\section*{Random surface strain above a graded buffer}

\subsection*{Statement}

A linearly graded buffer contains a parallel array of straight misfit dislocations. Let $x$ be the in-plane direction normal to the lines, $y$ the outward surface normal, and $d$ the depth of a line below the flat free surface at $y=0$. Each line has an in-plane edge component $b>0$. The sign convention is that a positive $b$ stretches the material above the line, so the extra half-plane lies on the substrate side. Strain is positive in extension.

The lines occupy the depths $w<d<H$, and their positions in the $(x,y)$ plane are uncorrelated. Their mean number per unit area of that plane is
\begin{equation}
n=\frac{g}{b},
\end{equation}
where $g$ is the gradient of the misfit with height. In line directions this is a length of line per unit volume. The surface strain $\varepsilon\equiv\varepsilon_{xx}(x,0)$ produced by the array then has the mean and variance
\begin{equation}
\langle\varepsilon\rangle=g\,(H-w),\qquad
\langle\delta\varepsilon^2\rangle=\frac{g\,b}{4\pi}\,\ln\frac{H}{w},
\qquad \delta\varepsilon=\varepsilon-\langle\varepsilon\rangle .
\end{equation}
Angle brackets denote the average over line positions. No elastic constant appears in either expression.

The single line behind the result contributes the surface strain
\begin{equation}
e(x,d)=\frac{2b\,d\,x^2}{\pi\,(x^2+d^2)^2}.
\end{equation}
It vanishes directly above the line and reaches its maximum $b/(2\pi d)$ at $x=\pm d$.

\subsection*{Consequences}

\textbf{Depth shares.} The variance contributed by the depths between $d_1$ and $d_2$ is $gb\ln(d_2/d_1)/(4\pi)$. Equal ratios of depth therefore contribute equally, and the lines above the depth $\sqrt{wH}$ supply half of the variance.

\textbf{Cross-hatch.} Straight lines give a strain that is constant along them, hence a striped pattern. A second array perpendicular to the first gives stripes in the other direction. In plane strain it contributes to $\varepsilon_{zz}$, with $z$ along the first set of lines, and nothing to $\varepsilon_{xx}$. For two independent arrays with equal parameters, the variance of $\varepsilon_{xx}+\varepsilon_{zz}$ is thus twice that of one array.

\textbf{Grading rate.} Let $f=gH$ be the total misfit. At fixed $f$, $b$ and $w$ the variance is proportional to $\ln(H/w)/H$, whose derivative with respect to $H$ is $[1-\ln(H/w)]/H^2$. A thicker buffer lowers the variance when $H>\mathrm{e}\,w$.

\subsection*{A steep 500 nm buffer}

Take a model SiGe buffer of thickness 500 nm, graded linearly from zero to 20\% Ge. The assumed misfit per unit Ge fraction is 0.04, the assumed in-plane edge component is 0.2 nm, and the assumed line-free depth is $w=$ 50 nm. The results below belong to this model.

The misfit gradient is $g=$ 160 cm$^{-1}$ and the line density is $n=$ 8.00 × 10⁹ cm$^{-2}$. The mean extension produced by the lines is 0.720\%. Since the misfit at the surface is 0.800\%, the mean elastic strain left there is $-gw$, or $-$0.0800\%. Around this mean the root-mean-square strain is 0.0766\%. Half of the variance comes from lines shallower than 158 nm.

The dependence on the line-free depth follows by changing $w$ alone, with two further assumed values:

\begin{center}
\begin{tabular}{cc}
$w$ (nm) & rms surface strain (\%)\\
\hline
25 & 0.0873\\
50 & 0.0766\\
100 & 0.0640
\end{tabular}
\end{center}

If the thickness is doubled at the same final composition and with $w=$ 50 nm, the root-mean-square strain becomes 0.0618\%. The gradient is halved, while the logarithm grows by $\ln 2$.

How thick must the buffer be before further thickening lowers the strain fluctuations? The root-mean-square surface strain is plotted against $H$ for the three line-free depths, with the total misfit held at $f=$ 0.800\% and the edge component at $b=$ 0.2 nm. For $w=$ 50 nm and 100 nm it rises to a maximum at $H=\mathrm{e}\,w$, which is 136 nm and 272 nm, and then falls slowly, while for $w=$ 25 nm it falls over the whole range shown.

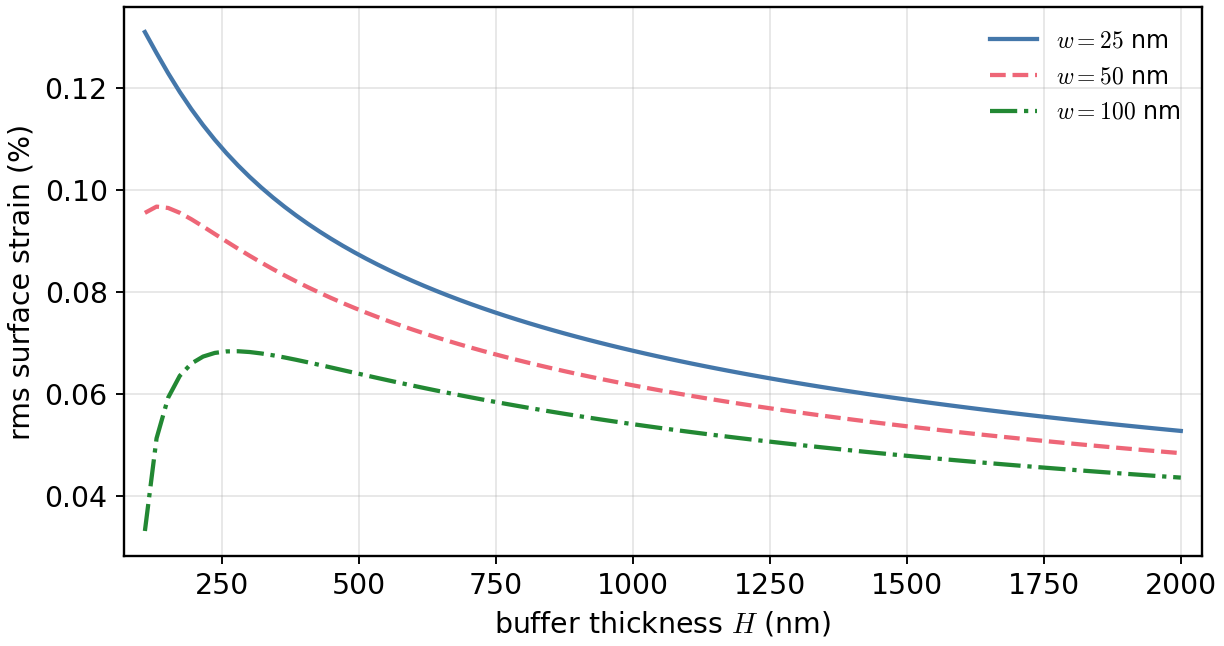

\subsection*{First derivation: one line, then a sum of variances}

\textbf{Field of a line in an infinite solid.} Let the line lie at $(0,-d)$ and put $Y=y+d$, $r^2=x^2+Y^2$. In an isotropic solid with shear modulus $\mu$ and Poisson ratio $\nu$, Volterra's plane-strain field for the stated sign of $b$ is
\begin{equation}
\begin{aligned}
\sigma_{xx}&=D\,\frac{Y(3x^2+Y^2)}{r^4},\qquad
\sigma_{yy}=-D\,\frac{Y(x^2-Y^2)}{r^4},\\
\sigma_{xy}&=-D\,\frac{x(x^2-Y^2)}{r^4},\qquad
D=\frac{\mu b}{2\pi(1-\nu)} .
\end{aligned}
\end{equation}
The normalisation can be checked from $\varepsilon_{xx}=[(1-\nu)\sigma_{xx}-\nu\sigma_{yy}]/(2\mu)$. Its integral over $x$ is $b/2$ for $Y>0$ and $-b/2$ for $Y<0$, so the material above is longer than that below by $b$.

\textbf{Image line.} Add a line of opposite sign at $(0,d)$, outside the solid. On $y=0$ the two shear stresses cancel, while the normal stresses add:
\begin{equation}
\sigma_{yy}=-\frac{2Dd(x^2-d^2)}{(x^2+d^2)^2},\qquad
\sigma_{xx}=\frac{2Dd(3x^2+d^2)}{(x^2+d^2)^2}.
\end{equation}

\textbf{Removal of the remaining traction.} Let $\eta$ be a harmonic function in $y<0$. The stresses
\begin{equation}
\sigma_{xx}=\eta+y\,\partial_y\eta,\qquad
\sigma_{yy}=\eta-y\,\partial_y\eta,\qquad
\sigma_{xy}=-y\,\partial_x\eta
\end{equation}
satisfy both equilibrium equations, as substitution and $\partial_x^2\eta+\partial_y^2\eta=0$ show. Their sum $2\eta$ is harmonic, so they are also compatible. On the surface they give $\sigma_{xy}=0$ and $\sigma_{xx}=\sigma_{yy}=\eta$. Choose
\begin{equation}
\eta=2Dd\,\frac{x^2-(d-y)^2}{[x^2+(d-y)^2]^2}.
\end{equation}
This is harmonic and regular in the solid, because it is proportional to the real part of $[x+\mathrm{i}(d-y)]^{-2}$. Its surface value cancels the normal traction. The same value adds to $\sigma_{xx}$, which becomes
\begin{equation}
\sigma_{xx}(x,0)=\frac{2Dd\,[(3x^2+d^2)+(x^2-d^2)]}{(x^2+d^2)^2}
=\frac{8Dd\,x^2}{(x^2+d^2)^2}.
\end{equation}
With $\sigma_{yy}=0$ at the surface, $\varepsilon_{xx}=(1-\nu)\sigma_{xx}/(2\mu)$. Inserting $D$ removes $\mu$ and $\nu$ and gives $e(x,d)$ as stated.

\textbf{Many lines.} Place $N$ lines independently and uniformly in the rectangle $-L/2<x<L/2$, $w<d<H$, with $N=nL(H-w)$. The strain at the surface point $x=0$ is the sum of $N$ independent contributions $e(x_j,d_j)$. Its mean is
\begin{equation}
M_L=n\int_w^H\!\!\int_{-L/2}^{L/2}e\,dx\,dd .
\end{equation}
The variance of a sum of independent terms is the sum of their variances, hence
\begin{equation}
\langle\delta\varepsilon^2\rangle_L=
n\int_w^H\!\!\int_{-L/2}^{L/2}e^2\,dx\,dd-\frac{M_L^2}{N}.
\end{equation}
The integral of $e$ over all $x$ is $b$, so $M_L$ tends to $nb(H-w)=g(H-w)$. It stays bounded while $N$ grows with $L$. The last term therefore vanishes in the limit $L\to\infty$.

\textbf{The two integrals.} With $x=d\tan\theta$,
\begin{equation}
\int_{-\infty}^{\infty}e^2\,dx
=\frac{4b^2}{\pi^2 d}\int_{-\pi/2}^{\pi/2}\sin^4\theta\cos^2\theta\,d\theta
=\frac{4b^2}{\pi^2 d}\,\frac{\pi}{16}
=\frac{b^2}{4\pi d}.
\end{equation}
The depth integral then gives
\begin{equation}
\langle\delta\varepsilon^2\rangle
=\frac{g}{b}\int_w^H\frac{b^2}{4\pi d}\,dd
=\frac{gb}{4\pi}\ln\frac{H}{w}.
\end{equation}
This proves the result.

\subsection*{Second derivation: reciprocity and the strain spectrum}

This route uses neither the stress field of a line nor its surface strain. It treats the array as a random density of Burgers vector and finds how each lateral wave of that density reaches the surface.

\textbf{The source.} Let $\beta(x,d)$ be the Burgers content per unit area of the $(x,y)$ plane, with mean $g$. For Poisson-distributed lines the number in a small cell of area $A$ has mean and variance $nA$. The Burgers content of the cell therefore has variance $b^2nA=gbA$, and separate cells are uncorrelated. For $\delta\beta=\beta-g$ this reads
\begin{equation}
\langle\delta\beta(x,d)\,\delta\beta(x',d')\rangle
=gb\,\delta(x-x')\,\delta(d-d').
\end{equation}
Let the system have lateral period $L$. The wave numbers are $k=2\pi m/L$ with integer $m$.

\textbf{Reciprocity.} Consider the sources on one plane at depth $d$. They are described by a jump $\Delta(x)$ of the displacement $u_x$, taken as the value above the plane minus the value below, with $\partial_x\Delta$ equal to the Burgers content per unit length. The displacement $u_y$ and the tractions are continuous there, and the surface is free. For waves with $k\neq0$ the jump is periodic.

As a second state, take the same half-space without a jump and load its surface by a shear traction $\sigma^*_{xy}(x,0)$, with $\sigma^*_{yy}(x,0)=0$. Apply Betti's reciprocal theorem separately to the material above and below the plane, then add. Contributions from opposite sides of a period cancel, those at great depth vanish because the test field decays, and those of the continuous quantities on the plane cancel. What remains is
\begin{equation}
\int_0^L\sigma^*_{xy}(x,0)\,u_x(x,0)\,dx
=\int_0^L\sigma^*_{xy}(x,-d)\,\Delta(x)\,dx .
\end{equation}

\textbf{The test state.} For $k>0$ the Airy function
\begin{equation}
\chi=-\frac{y}{k}\,\mathrm{e}^{ky}\sin kx
\end{equation}
is biharmonic and decays into the solid. From $\sigma^*_{yy}=\partial_x^2\chi$ and $\sigma^*_{xy}=-\partial_x\partial_y\chi$,
\begin{equation}
\sigma^*_{yy}=ky\,\mathrm{e}^{ky}\sin kx,\qquad
\sigma^*_{xy}=(1+ky)\,\mathrm{e}^{ky}\cos kx .
\end{equation}
The normal traction vanishes at $y=0$, as required. The shear traction at depth $d$ is its surface value times
\begin{equation}
T(kd)=(1-kd)\,\mathrm{e}^{-kd}.
\end{equation}
A lateral shift by a quarter wavelength gives the sine component with the same factor. By reciprocity, each Fourier component of the surface displacement equals $T$ times that of $\Delta$. Differentiation with respect to $x$ turns this into a relation between surface strain and Burgers content, with the same factor. For negative $k$ the factor is $T(|k|d)$.

\textbf{Sum over depths.} Planes at different depths act additively and are uncorrelated. The spectrum of the surface strain, defined by
\begin{equation}
\langle\delta\varepsilon(0)\,\delta\varepsilon(x)\rangle
=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,S(k)\,\mathrm{e}^{\mathrm{i}kx}
\end{equation}
in the limit $L\to\infty$, is therefore
\begin{equation}
S(k)=gb\int_w^H(1-|k|z)^2\,\mathrm{e}^{-2|k|z}\,dz .
\end{equation}
Here $z$ is the integration variable for depth. The uniform component $k=0$ adds a variance $gb(H-w)/L$ at finite $L$, which vanishes in the limit.

With $\varphi(s)=(1-2s+2s^2)\mathrm{e}^{-2s}$ one finds $\varphi'(s)=-4(1-s)^2\mathrm{e}^{-2s}$. The depth integral becomes
\begin{equation}
S(k)=\frac{gb}{4|k|}\,\bigl[\varphi(|k|w)-\varphi(|k|H)\bigr].
\end{equation}

\textbf{The variance.} At $x=0$, and because $S$ is even,
\begin{equation}
\langle\delta\varepsilon^2\rangle
=\frac{gb}{4\pi}\int_0^\infty\frac{\varphi(kw)-\varphi(kH)}{k}\,dk .
\end{equation}
This is a Frullani integral. The function $\varphi$ is continuous, with $\varphi(0)=1$ and $\varphi(s)\to0$ for $s\to\infty$, so the integral equals $[\varphi(0)-\varphi(\infty)]\ln(H/w)=\ln(H/w)$. The variance is again $gb\ln(H/w)/(4\pi)$.

\textbf{Lateral correlation.} The same spectrum gives the covariance at separation $x$. Its integrals are elementary:
\begin{equation}
\begin{aligned}
\int_0^\infty\!\frac{\mathrm{e}^{-2wk}-\mathrm{e}^{-2Hk}}{k}\cos kx\,dk
&=\frac12\ln\frac{4H^2+x^2}{4w^2+x^2},\\
\int_0^\infty\!\mathrm{e}^{-2ak}\cos kx\,dk&=\frac{2a}{4a^2+x^2},\\
\int_0^\infty\!k\,\mathrm{e}^{-2ak}\cos kx\,dk&=\frac{4a^2-x^2}{(4a^2+x^2)^2}.
\end{aligned}
\end{equation}
Collecting the terms of $\varphi$ for $a=w$ and $a=H$ yields
\begin{equation}
\begin{aligned}
\langle\delta\varepsilon(0)\delta\varepsilon(x)\rangle
&=\frac{gb}{4\pi}\left[\frac12\ln\frac{4H^2+x^2}{4w^2+x^2}-Q(w)+Q(H)\right],\\
Q(a)&=\frac{2a^2(4a^2+3x^2)}{(4a^2+x^2)^2}.
\end{aligned}
\end{equation}
At $x=0$ both $Q$ terms equal $1/2$ and cancel. In the model buffer with $w=$ 50 nm, the covariance equals half the variance at a separation of 621 nm.

\subsection*{What each route assumes}

\textbf{Shared premises.} Both routes use linear, isotropic elasticity with the same moduli in buffer and substrate, a flat free surface, and a substrate of unlimited depth. The lines are straight, parallel and long enough for plane strain. They carry the same in-plane edge component with the same sign, and have uniform mean density $g/b$ between $w$ and $H$. The condition $w>0$ is needed, since the variance diverges logarithmically as $w\to0$. Other Burgers components are left out of the model.

\textbf{First route.} It takes Volterra's field as known and corrects it for the free surface. It then assumes a given number of lines, each placed independently of the others. The moduli enter the stresses and cancel on conversion to surface strain. Independence is used where the variance of the sum is replaced by the sum of variances.

\textbf{Second route.} It takes Betti's theorem as known and needs the field of a surface load instead of that of a dislocation. Of the statistics it uses the mean and covariance of the Burgers density. Poisson placement supplies that covariance, but any other distribution with the same covariance gives the same strain variance. Neither route requires the strain to be Gaussian.

\textbf{Correlated lines.} The second route shows what changes if lines at different depths remain uncorrelated while those at equal depth are correlated laterally. Let their Burgers spectrum be $gb\,P(k)$ in place of $gb$, with the same $P$ at every depth. The transfer factor is unchanged, so the variance becomes
\begin{equation}
\langle\delta\varepsilon^2\rangle
=\frac{gb}{4\pi}\int_0^\infty P(k)\,
\frac{\varphi(kw)-\varphi(kH)}{k}\,dk .
\end{equation}
The stated logarithm is recovered for $P=1$, the spectrum of uncorrelated lines.